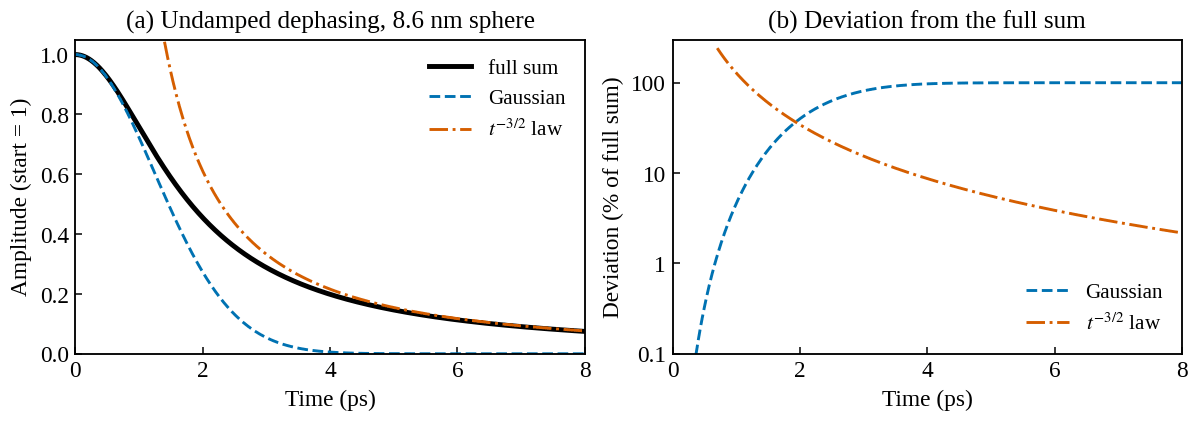

We have a silicon-like sphere, 8.6 nm across, in a phonon confinement model. Confinement mixes bulk optical phonons of different wavevector $q$, each with its own frequency. Start them in phase, let nothing damp them, and their sum fades because they drift apart. I have three ways to compute that fading, and I want you to choose among them.

Start at the left edge of panel (a), where blue lies on black. The Gaussian needs one number, the spread of the phonon frequencies, here about 4.3 cm⁻¹. For the first half picosecond that is all the phonons have had time to reveal. If you want the initial curvature, take blue: one line of algebra, error well under one per cent.

Now come over to the right edge, where orange has taken blue's place. Read the black curve at 4 ps and at 8 ps. I get about 0.20 and 0.075, a drop by a factor of 2.7. The $t^{-3/2}$ law predicts $2^{3/2} \approx 2.8$.

Where does that power come from? The phonon frequencies stop sharply at the bulk value, at $q=0$. Close to that edge the downward shift grows as $q^2$, while the number of states in a shell grows as $q^2\,dq$. Together they make the weight rise as the square root of the shift, and a square-root edge in frequency gives a $t^{-3/2}$ tail in time. A Gaussian spectrum has no edge, so blue dies far too early. If you want to know what governs the late signal, take orange.

Could we do without the full sum, using blue early and orange late? Panel (b) prices that idea. Blue's error only rises and orange's only falls, so the best moment to switch is where they cross. Go to that crossing and read its height on the logarithmic scale.

That is the smallest worst-case error any switch can give you. And in panel (a), blue is below black at that moment while orange is above it, so your patched curve would jump *upward*, to more than twice its value, in the middle of a decay.

Set yourself a limit of 10% instead. Find the tick marked 10 on the vertical axis of panel (b) and go straight across from it: blue climbs past that height soon after 1 ps, and orange comes down to it shortly before 4 ps. Between those times you pay for the full sum, an integral over $q$ at every time point. Black loses nearly half of its starting amplitude in that window.

A real phonon also decays. If all the phonons decay at the same rate, all three curves in (a) are multiplied by the same factor, and panel (b) stays exactly as it is. So your choice of method can be made before you know the lifetime.

Run time: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
